# Margin comments on the grain-boundary barrier maximum

**The premises.** The channel is a one-dimensional chain of equal grains of length $g$ and permittivity $\varepsilon$, in equilibrium at temperature $T$, with fully ionised donors of density $N$ and no holes. Each boundary is a plane with $Q$ traps per area, neutral when empty and of charge $-q$ when filled. They share one level, a depth $E_T$ below the local conduction-band edge $E_c$, with any degeneracy factor absorbed in $E_T$. Free electrons obey Boltzmann statistics with effective density of states $N_c\gg N$. No field crosses the side walls until the last comment adds a gate. The barrier $E_B$ is $E_c$ at the boundary minus $E_c$ at the grain centre.

All numbers belong to a model of a lightly phosphorus-doped vertical NAND channel with $g$ = 50 nm at 300 K. Its assumed parameters are $N$ = 10¹⁷ cm⁻³, $Q$ = 2 × 10¹² cm⁻², $\varepsilon/\varepsilon_0$ = 12, $E_T$ = 0.5 eV and $N_c$ = 3 × 10¹⁹ cm⁻³.

**Where the two branches come from.** Suppose the traps take every electron they can, $\min(Ng,Q)$ per area, and leave an electron-free layer of width $w=\min(g/2,\,Q/2N)$ on each side. Poisson's equation there, $d^2E_c/dz^2=q^2N/\varepsilon$, gives $E_B=q^2Nw^2/2\varepsilon$, or

$$E_B=\frac{q^2g^2N}{8\varepsilon}\quad(Ng\le Q),\qquad E_B=\frac{q^2Q^2}{8\varepsilon N}\quad(Ng\ge Q).\tag{1}$$

The rising and falling branches meet at

$$N_*=\frac Qg,\qquad E_*=\frac{q^2Qg}{8\varepsilon}.\tag{2}$$

At fixed $N$, (1) has no peak in the other variables. It grows as $g^2$ up to $g=Q/N$, or as $Q^2$ up to $Q=Ng$, and then stays constant.

The model has $N_*$ = 4.00 × 10¹⁷ cm⁻³ and $E_*$ = 188 meV. Its doping lies on the rising branch, with $E_B$ = 47.1 meV.

**What the dimensions allow.** The trap depth enters through the density $n_1=N_ce^{-E_T/kT}$. The six quantities $q^2/\varepsilon$, $kT$, $g$, $N$, $Q$, $n_1$ involve two dimensions, energy and length, and so form four groups. Take $Qg^2$ and

$$x=\frac{N}{N_*},\qquad \beta=\frac{E_*}{kT},\qquad \lambda=\frac{n_1}{N_*}.$$

Measure $z$ from the grain centre and put $\xi=2z/g$ and $u=[E_c(z)-E_c(0)]/kT$. Write the free-electron density as $\nu Ne^{-u}$ and the filled fraction of traps as $f$. Poisson's equation, Gauss's law at the boundary and Fermi occupation become

$$u''=2\beta x\,(1-\nu e^{-u}),\qquad u(0)=u'(0)=0,\qquad u'(1)=2\beta f,\tag{3}$$

$$\frac{f}{1-f}=\frac{\nu x}{\lambda}\,e^{-u_B},\qquad u_B=u(1)=\frac{E_B}{kT}.\tag{4}$$

The group $Qg^2$ has dropped out, so $u_B$ is a function of $x$, $\beta$ and $\lambda$. In the model these are 0.25, 7.29 and 3.0 × 10⁻⁷.

**Why the peak is a ceiling.** A positive $u'(1)$ requires $\nu<1$, since otherwise $u''$ starts and stays non-positive. Then $u$ and $u''$ both increase with $\xi$, so $u'$ is convex and lies below its chord $2\beta f\xi$. Integration gives $u_B\le\beta f$. Integrating (3) once gives $f<x$, and therefore

$$E_B\le E_*\min(1,x)$$

for any trap depth. Since $\beta=g/g_T$ with $g_T=8\varepsilon kT/q^2Q$, no doping raises the barrier above $kT$ in grains smaller than $g_T$, here 6.86 nm.

**Light doping: the first correction.** Put $b=\beta x$. Without free electrons $u=b\xi^2$. Inserting this in the exponential of (3) and integrating once and twice gives, to first order in $\nu$,

$$f=x\,[1-\nu I(b)],\qquad u_B=b-\nu J(b),\tag{5}$$

$$I(b)=\int_0^1e^{-b\xi^2}d\xi=\frac12\sqrt{\frac\pi b}\,\operatorname{erf}\sqrt b,\qquad J(b)=2bI(b)-1+e^{-b}.$$

Here $J\simeq b$ for small $b$ and $J\simeq\sqrt{\pi b}-1$ for large $b$. Provided $\nu\ll1$ and $\nu J\ll1$, equation (4) reduces to

$$\nu\,(1-x+x\nu I)=\lambda e^{b}.\tag{6}$$

For $1-x\gg\nu I$ this yields $\nu=\lambda e^b/(1-x)$. The model has $\nu$ = 2.5 × 10⁻⁶, so the correction to (1) is negligible at its doping. The grain centre holds 2.5 × 10¹¹ free electrons per cm³: the low barrier of the rising branch comes with a depleted grain.

**How sharp the cusp is.** At $x=1$, equation (6) gives $\nu=\sqrt{\lambda e^\beta/I(\beta)}$. The two terms in its bracket compete within

$$|x-1|\sim\Delta=\sqrt{\lambda e^\beta I(\beta)},$$

which is the width over which the cusp is rounded. A sharp peak at (2) thus needs deep traps, $\lambda e^\beta\ll1$, meaning that $E_T$ exceeds $E_*+kT\ln(N_c/N_*)$ by several $kT$. In the model $\Delta$ = 0.012, and (5) puts the barrier at $N_*$ lower than $E_*$ by 3.6 meV.

For $\lambda\to0$ and $x$ just above 1, equation (6) gives $\nu\simeq(x-1)/I$. Then (5) becomes

$$\frac{E_B}{E_*}\simeq1-\sigma\,(x-1),\qquad \sigma=1-\frac{1-e^{-\beta}}{\beta I(\beta)}.$$

For large $\beta$, $\sigma\simeq1-2/\sqrt{\pi\beta}$, which approaches the value 1 implied by (1). For small $\beta$, $\sigma\simeq\beta/6$, so small grains or high temperatures flatten the falling side. The model's $\beta$ gives $\sigma$ = 0.58.

**Heavy doping: a missing $kT$ and a new power.** Multiplying (3) by $u'$ and integrating gives

$$u_B=\frac{\beta f^2}{x}+\nu\,(1-e^{-u_B}).\tag{7}$$

With filled traps, $f=1$, the barrier therefore exceeds the falling branch of (1) by less than $kT$.

Let $L_D=\sqrt{\varepsilon kT/q^2N}$ be the Debye length. When $g-fQ/N\gg2L_D$, the boundaries are isolated and the centre is neutral, $\nu\to1$. For $f=1$, equation (7) then reads $u_B-1+e^{-u_B}=s$ with $s=\beta/x$. Iterating for large $s$ and expanding the exponential for small $s$ gives

$$u_B\simeq s+1-e^{-(s+1)}\quad(s\gg1),\qquad u_B\simeq\sqrt{2s}+\frac s3\quad(s\ll1).$$

The leading small-$s$ term is $E_B=q^2QL_D/2\varepsilon$, which falls as $N^{-1/2}$ instead of $N^{-1}$. The crossover $s=1$ lies at $N=q^2Q^2/8\varepsilon kT$, independent of $g$. In the model this is 2.92 × 10¹⁸ cm⁻³, or 0.097 of $N_c$. The barrier there is 47.6 meV, against 25.9 meV from (1).

**Large grains: the peak stops growing.** Keep $\nu=1$ but leave $f$ free. Eliminating $x$ between (4) and (7) gives

$$(u_B-1)\,e^{u_B}+1=\frac{\beta}{\lambda}\,f(1-f).$$

The left side increases with $u_B$, so the barrier is greatest with the traps half filled. Its height $u_p$ and position $N_p$ follow from

$$(u_p-1)\,e^{u_p}+1=\frac{q^2Q^2}{32\,\varepsilon kT\,n_1},\qquad N_p=\frac{q^2Q^2}{32\,\varepsilon kT\,(u_p-1+e^{-u_p})}.$$

Neither contains $g$. The model gives $kTu_p$ = 339 meV at $N_p$ = 6.01 × 10¹⁶ cm⁻³. Isolation requires $g$ to exceed $Q/2N_p$ = 166 nm by many Debye lengths.

The linear law (2) reaches this limiting height at $g=u_pg_T$ = 90.0 nm. That length marks the crossover from a peak set by the number of traps to one set by their depth. The 50 nm grains lie on the side set by number.

**The gate of a vertical string adds a length.** Treat the channel wall as a flat film of thickness $t$, with the potential uniform across it and no free electrons. One face couples to a gate through a dielectric of thickness $d$ and permittivity $\varepsilon_{ox}$, in which the field is taken normal to the film. No flux leaves the other face. Gauss's law becomes

$$\frac{d^2E_c}{dz^2}=\frac{E_c}{\Lambda^2}+\text{const},\qquad \Lambda=\sqrt{\frac{\varepsilon\,t\,d}{\varepsilon_{ox}}},$$

where the constant contains the doping and the gate voltage. The even solution varies as $\cosh(z/\Lambda)$, and its slope at the boundary is $q^2Qf/2\varepsilon$. Hence

$$E_B=fE_*\,\frac{\tanh y}{y},\qquad y=\frac{g}{4\Lambda}.$$

The gate now supplies countercharge, so $f$ depends on its voltage and is no longer bounded by $x$. For small $y$, $E_B\simeq fE_*(1-y^2/3)$. For large $y$, $E_B\simeq(q^2Qf\Lambda/2\varepsilon)(1-2e^{-2y})$, which saturates with grain size. The crossover is at $g=4\Lambda$.

With assumed values $t$ = 6 nm, $d$ = 12 nm and $\varepsilon_{ox}/\varepsilon_0$ = 4, the crossover lies at 58.8 nm. The barrier with filled traps is then 153 meV, a fraction 0.81 of $E_*$.

The grain length $g$ is varied in the plot, which compares the ungated peak $E_*$ of (2) with the gated barrier for filled traps, at fixed $Q$ = 2 × 10¹² cm⁻² and $\Lambda$ = 14.7 nm. The linear law crosses the limit set by the trap depth, $kTu_p$ = 339 meV at 300 K, at $g$ = 90.0 nm, and beyond that it is only an upper bound. The gated barrier follows $E_*$ in small grains, bends away around $g=4\Lambda$ and levels off towards $q^2Q\Lambda/2\varepsilon$ = 222 meV.

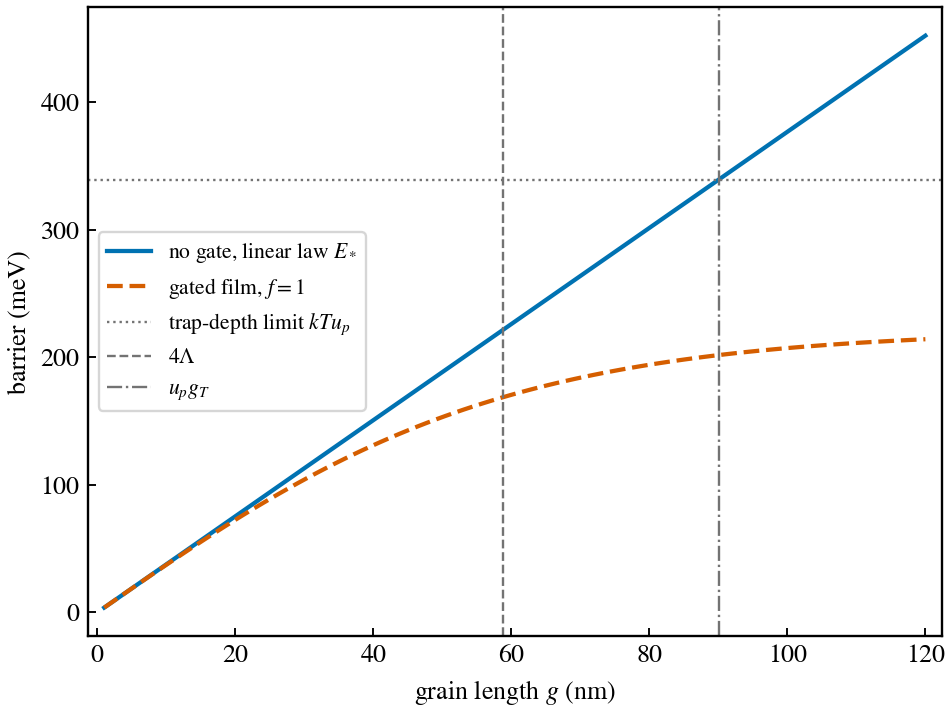

